# Directional Young's Modulus of a Cubic Crystal Beam

A slender beam cut from a cubic crystal has an axial stiffness that depends on its direction relative to the cube edges. With direction cosines $l, m, n$ of the beam axis, the result derived below is

$$
\frac{1}{E}=s_{11}-2\left(s_{11}-s_{12}-\tfrac12 s_{44}\right)\left(l^2m^2+m^2n^2+n^2l^2\right).
$$

The derivation fixes the stress in the beam, finds the strain from the cubic form of Hooke's law, and projects that strain onto the beam axis. The same modulus is then shown to govern bending.

## 1. Premises and conventions

1. The crystal is homogeneous and linearly elastic, and the strains and rotations are small. Temperature is held fixed and the electric field is held at zero.
2. The axes $x, y, z$ lie along the cube edges. The unit vector along the beam is $\mathbf d=(l,m,n)$, so $l^2+m^2+n^2=1$.
3. Tensile stress and elongation are positive. The shear strains are engineering strains, $\gamma_{yz}=2\varepsilon_{yz}$, and likewise for the other two pairs.
4. The side faces of the beam carry no traction, and the beam is free to contract sideways and to shear. Body forces are absent.
5. The elastic energy is positive for every nonzero stress.

Young's modulus along $\mathbf d$ is defined by $E=\sigma/\varepsilon$, where $\sigma$ is the axial stress and $\varepsilon$ the axial strain under premise 4.

## 2. Hooke's law for a cubic crystal

Let $W$ be the complementary energy per volume. In a linear material it is a quadratic form in the six stress components, and its derivatives with respect to them are the strains $\varepsilon_{xx},\varepsilon_{yy},\varepsilon_{zz},\gamma_{yz},\gamma_{zx},\gamma_{xy}$. A rotation that maps the crystal onto itself must leave $W$ unchanged. Every cubic crystal class contains half-turns about the cube edges and third-turns about the body diagonals, and these suffice to fix the form of $W$.

**Half-turn about $z$.** The coordinates $x$ and $y$ change sign. Hence $\sigma_{yz}$ and $\sigma_{zx}$ change sign, while $\sigma_{xy}$ and the normal stresses do not. Products of $\sigma_{yz}$ or $\sigma_{zx}$ with a normal stress or with $\sigma_{xy}$ would change sign, so their coefficients are zero.

**Half-turn about $x$.** Now $\sigma_{xy}$ and $\sigma_{zx}$ change sign. This removes the products of $\sigma_{xy}$ with the normal stresses, and the product $\sigma_{yz}\sigma_{zx}$.

**Third-turn about $[111]$.** The axes are permuted cyclically, $x\to y\to z\to x$. The three squares of normal stresses must therefore share one coefficient, and so must the three products of normal stresses and the three squares of shear stresses.

What remains is

$$
\begin{aligned}
W={}&\tfrac12 s_{11}\left(\sigma_{xx}^2+\sigma_{yy}^2+\sigma_{zz}^2\right)
+s_{12}\left(\sigma_{xx}\sigma_{yy}+\sigma_{yy}\sigma_{zz}+\sigma_{zz}\sigma_{xx}\right)\\
&+\tfrac12 s_{44}\left(\sigma_{yz}^2+\sigma_{zx}^2+\sigma_{xy}^2\right).
\end{aligned}
$$

Differentiation gives

$$
\varepsilon_{xx}=s_{11}\sigma_{xx}+s_{12}(\sigma_{yy}+\sigma_{zz}),\qquad
\gamma_{yz}=s_{44}\sigma_{yz},
$$

and the other four relations follow by cyclic permutation. The three constants $s_{11}, s_{12}, s_{44}$ are the compliances.

## 3. Stress in the beam

Consider a beam in uniform tension. The stress tensor

$$
\sigma_{ij}=\sigma\,d_id_j
$$

meets all the mechanical conditions:

- It is uniform, so its divergence vanishes and the beam is in equilibrium.
- On a side face with normal $\mathbf t$, where $\mathbf t\cdot\mathbf d=0$, the traction is $\sigma\,\mathbf d\,(\mathbf d\cdot\mathbf t)=0$.
- On an end face with normal $\mathbf d$, the traction is $\sigma\,\mathbf d$, a pure axial pull.

The resulting strain is uniform and therefore belongs to a continuous displacement field. In the crystal axes the components are

$$
\sigma_{xx}=\sigma l^2,\quad \sigma_{yy}=\sigma m^2,\quad \sigma_{zz}=\sigma n^2,\quad
\sigma_{yz}=\sigma mn,\quad \sigma_{zx}=\sigma nl,\quad \sigma_{xy}=\sigma lm .
$$

## 4. Strain along the beam

Hooke's law turns these stresses into

$$
\begin{aligned}
\varepsilon_{xx}&=\sigma\left[s_{11}l^2+s_{12}(m^2+n^2)\right], & \gamma_{yz}&=\sigma s_{44}mn,\\
\varepsilon_{yy}&=\sigma\left[s_{11}m^2+s_{12}(n^2+l^2)\right], & \gamma_{zx}&=\sigma s_{44}nl,\\
\varepsilon_{zz}&=\sigma\left[s_{11}n^2+s_{12}(l^2+m^2)\right], & \gamma_{xy}&=\sigma s_{44}lm.
\end{aligned}
$$

A fibre of length $L_0$ along $\mathbf d$ has end displacements that differ by $L_0\sum_j d_j\,\partial_j u_i$. The component of this difference along $\mathbf d$, divided by $L_0$, is the axial strain:

$$
\varepsilon=\sum_{i,j}d_id_j\,\partial_ju_i=\sum_{i,j}\varepsilon_{ij}d_id_j .
$$

The antisymmetric part of the displacement gradient drops out because $d_id_j$ is symmetric. Each off-diagonal pair contributes twice, and $2\varepsilon_{yz}=\gamma_{yz}$, so

$$
\varepsilon=l^2\varepsilon_{xx}+m^2\varepsilon_{yy}+n^2\varepsilon_{zz}
+mn\,\gamma_{yz}+nl\,\gamma_{zx}+lm\,\gamma_{xy}.
$$

Define the orientation factor

$$
\Gamma=l^2m^2+m^2n^2+n^2l^2 .
$$

In the sum, each product such as $l^2m^2$ occurs twice with $s_{12}$ and once with $s_{44}$. Therefore

$$
\frac1E=\frac{\varepsilon}{\sigma}=s_{11}\left(l^4+m^4+n^4\right)+(2s_{12}+s_{44})\,\Gamma .
$$

Squaring $l^2+m^2+n^2=1$ gives $l^4+m^4+n^4=1-2\Gamma$. With the abbreviation

$$
S=s_{11}-s_{12}-\tfrac12s_{44},
$$

the modulus follows:

$$
\boxed{\;\frac1E=s_{11}-2S\,\Gamma\;}
$$

The factor $\tfrac12$ in $S$ belongs to the engineering shear strain of premise 3.

## 5. Extremes of the modulus

Put $p=l^2$, $q=m^2$, $r=n^2$. These are nonnegative and sum to 1, and $\Gamma=pq+qr+rp$.

**Lower bound.** Each term is nonnegative, so $\Gamma\ge0$. Equality requires all three products to vanish, hence two of $p,q,r$ are zero. These are the $\langle100\rangle$ directions.

**Upper bound.** Expanding the squares and using $p^2+q^2+r^2=1-2\Gamma$ gives

$$
\frac13-\Gamma=\frac16\left[(p-q)^2+(q-r)^2+(r-p)^2\right]\ge0 .
$$

Equality requires $p=q=r$. These are the $\langle111\rangle$ directions.

The energy density in uniaxial stress is $W=\sigma^2/(2E)$, which is positive by premise 5, so $1/E>0$. Since $1/E$ is linear in $\Gamma$, the modulus $E$ varies monotonically with $\Gamma$. Its extremes therefore lie at the ends of the interval $0\le\Gamma\le\tfrac13$:

$$
\frac1{E_{100}}=s_{11},\qquad \frac1{E_{111}}=s_{11}-\tfrac23S .
$$

The sign of $S$ decides their order:

- If $S>0$, $\langle111\rangle$ is stiffest and $\langle100\rangle$ most compliant.
- If $S<0$, the order is reversed.
- If $S=0$, $E$ is the same in all directions.

## 6. The ⟨110⟩ direction and wafer planes

For $[110]$, $l^2=m^2=\tfrac12$ and $n=0$, so $\Gamma=\tfrac14$ and

$$
\frac1{E_{110}}=s_{11}-\tfrac12S=\tfrac12(s_{11}+s_{12})+\tfrac14s_{44}.
$$

**In the (001) plane.** Let the beam make an angle $\theta$ with $[100]$. Then $l=\cos\theta$, $m=\sin\theta$, $n=0$, and $\Gamma=\tfrac14\sin^2 2\theta$. For a beam turned by $\delta$ from $[110]$, $\theta=\pi/4+\delta$, which gives

$$
\frac1{E(\delta)}=\frac1{E_{110}}+\frac S2\sin^2 2\delta .
$$

The leading change is quadratic in $\delta$: a small in-plane alignment error has no first-order effect on $E$.

**From [110] toward [111].** Tilt the axis out of the wafer by an angle $\phi$, with $l=m=\cos\phi/\sqrt2$ and $n=\sin\phi$. Then

$$
\Gamma=\tfrac14+\tfrac12\sin^2\phi-\tfrac34\sin^4\phi .
$$

For small nonzero $\phi$ this exceeds $\tfrac14$, whereas a small in-plane turn lowers $\Gamma$ below $\tfrac14$. For $S\neq0$, the direction $[110]$ is thus a saddle point of $E$, not an extreme over all directions.

**In the (111) plane.** Here $l+m+n=0$. Squaring this gives $lm+mn+nl=-\tfrac12$. Squaring again gives

$$
\tfrac14=\Gamma+2lmn(l+m+n)=\Gamma .
$$

Every direction in the (111) plane therefore has the modulus $E_{110}$.

## 7. The same modulus in bending

Let $u$ be the coordinate along the beam, $\zeta$ the transverse coordinate in the bending direction and $\eta$ the other transverse coordinate. Place the origin at the centroid of the cross-section and choose principal axes, so that $\int\zeta\,dA=0$ and $\int\zeta\eta\,dA=0$. With $I=\int\zeta^2dA$ and a constant bending moment $M$, try

$$
\sigma_{ij}=\frac{M\zeta}{I}\,d_id_j .
$$

This stress varies across the beam but not along $\mathbf d$, so its divergence is zero. The side faces are again free of traction. The net axial force is zero, the moment from $\zeta$ is $M$, and the moment from $\eta$ is zero.

At each point the stress has the uniaxial form of Section 3. Hence the axial strain is $\varepsilon_{uu}=M\zeta/(EI)$, with the same $E$. All strain components are linear in $\zeta$. The compatibility conditions contain second derivatives of strain, so they are satisfied.

Let $w$ be the displacement along $\zeta$. From the definitions of the strains,

$$
\frac{\partial^2w}{\partial u^2}=2\frac{\partial\varepsilon_{u\zeta}}{\partial u}-\frac{\partial\varepsilon_{uu}}{\partial\zeta}=-\frac{M}{EI},
$$

because the strains do not depend on $u$. The bending stiffness is $EI$. The minus sign reflects the convention that a positive moment stretches fibres at positive $\zeta$.

**Twist.** For a general $\mathbf d$, a shear strain proportional to $\zeta$ may accompany bending, and premise 4 leaves it free to develop. For $\mathbf d=(1,1,0)/\sqrt2$, the strain tensor per unit axial stress is

$$
\frac{\boldsymbol\varepsilon}{\sigma}=
\begin{pmatrix}
\frac12(s_{11}+s_{12})&\frac14s_{44}&0\\
\frac14s_{44}&\frac12(s_{11}+s_{12})&0\\
0&0&s_{12}
\end{pmatrix}.
$$

Multiplying this matrix by $\mathbf d$ returns $\mathbf d/E_{110}$. The shear strain between $\mathbf d$ and any perpendicular direction $\mathbf t$ is proportional to $\mathbf t\cdot\mathbf d=0$. Pure bending of a $[110]$ beam thus produces no twist.

## 8. Compliances from stiffnesses

Elastic data may be given as stiffnesses, defined by $\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}(\varepsilon_{yy}+\varepsilon_{zz})$ and $\sigma_{yz}=C_{44}\gamma_{yz}$, with cyclic permutations. Adding the three normal-stress relations, and separately subtracting two of them, gives

$$
s_{11}+2s_{12}=\frac1{C_{11}+2C_{12}},\qquad
s_{11}-s_{12}=\frac1{C_{11}-C_{12}},\qquad
s_{44}=\frac1{C_{44}} .
$$

Solving the first two equations yields

$$
s_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad
s_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})}.
$$

Substitution into the $\langle110\rangle$ result gives

$$
\frac1{E_{110}}=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac1{4C_{44}} .
$$

The anisotropy term becomes

$$
S=\frac1{C_{11}-C_{12}}-\frac1{2C_{44}} .
$$

With positive $C_{44}$ and $C_{11}-C_{12}$, the condition $S>0$ is equivalent to $2C_{44}>C_{11}-C_{12}$.

## 9. Numerical illustration: a model gallium arsenide cantilever along [110]

The gallium arsenide beam is represented by a model cubic crystal with assumed stiffnesses $C_{11}=$ 120 GPa, $C_{12}=$ 55 GPa and $C_{44}=$ 60 GPa. The results are those of this model, not measured properties of gallium arsenide.

**Step 1: compliances.** The formulas of Section 8 give

- $s_{11}=$ 0.0117 GPa⁻¹
- $s_{12}=$ −0.00368 GPa⁻¹
- $s_{44}=$ 0.0167 GPa⁻¹
- $S=$ 0.00705 GPa⁻¹

Since $S$ is positive, $\langle111\rangle$ is the stiffest direction of the model.

**Step 2: moduli.**

| Beam direction | $\Gamma$ | $E$ (GPa) |
|---|---|---|
| $\langle100\rangle$ | 0 | 85.4 |
| $\langle110\rangle$ | 1/4 | 122 |
| $\langle111\rangle$ | 1/3 | 143 |

**Step 3: spring constant.** The cantilever has length $L=$ 200 µm, width $b=$ 4 µm and thickness $h=$ 2 µm. It is clamped at $u=0$ and carries a transverse force $P$ at $u=L$, its sole load. The force acts along the thickness. The Euler–Bernoulli premise is adopted: the local relation between moment and curvature from Section 7 also holds when the moment varies along the beam, and deflection due to transverse shear is omitted.

The moment has magnitude $P(L-u)$. Taking deflection positive in the direction of the force,

$$
w''(u)=\frac{P(L-u)}{EI},\qquad w(0)=w'(0)=0 .
$$

Two integrations give

$$
w(L)=\frac{PL^3}{3EI}.
$$

For the rectangular section, $I=\int_{-h/2}^{h/2}b\,\zeta^2\,d\zeta=bh^3/12$. The spring constant is therefore

$$
k=\frac{P}{w(L)}=\frac{E_{110}\,b\,h^3}{4L^3},
$$

which equals 0.122 N/m. A tip force of 10⁻⁷ N deflects the tip by 0.818 µm.

**Step 4: effect of direction.** Inserting $E_{100}$ in place of $E_{110}$ would lower the calculated spring constant by 30.1 %, because $k$ is proportional to $E$. By contrast, an in-plane alignment error of 2 degrees from $[110]$ lowers the model's Young's modulus by 0.209 %, according to the formula for $E(\delta)$ in Section 6.

From their common value at $[110]$ the two curves part in opposite directions, one rising and the other falling, which is the saddle point of Section 6. They show $E$ of the model crystal, with $C_{11}=$ 120 GPa, $C_{12}=$ 55 GPa and $C_{44}=$ 60 GPa, for a beam tilted out of the wafer by $\phi$ and for one turned within the (001) plane by $\delta$. The tilted beam is stiffest at $[111]$, where $\phi=$ 35.3 degrees, and the horizontal line marks the constant modulus $E_{110}$ of the (111) plane.

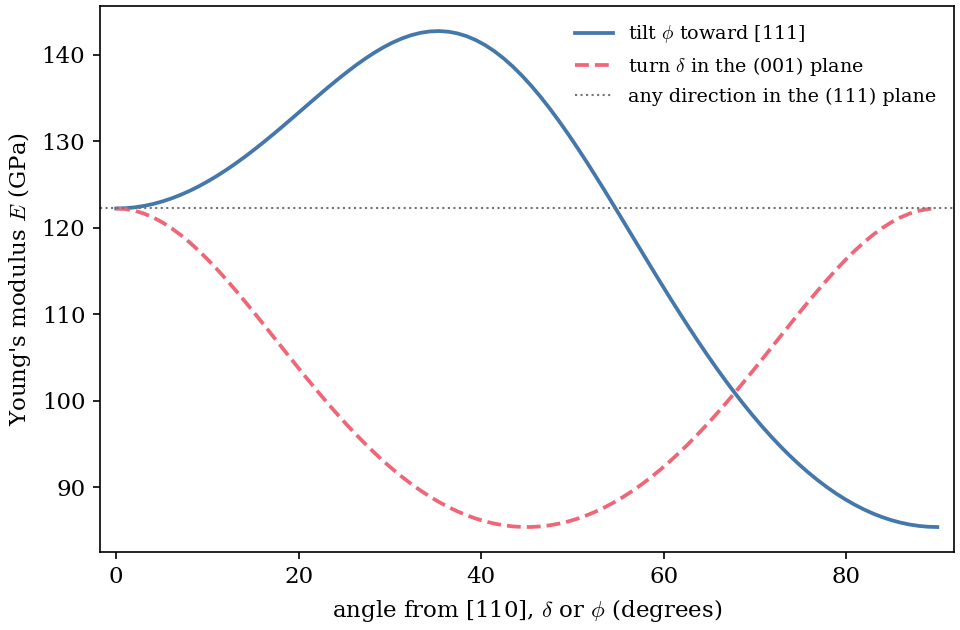

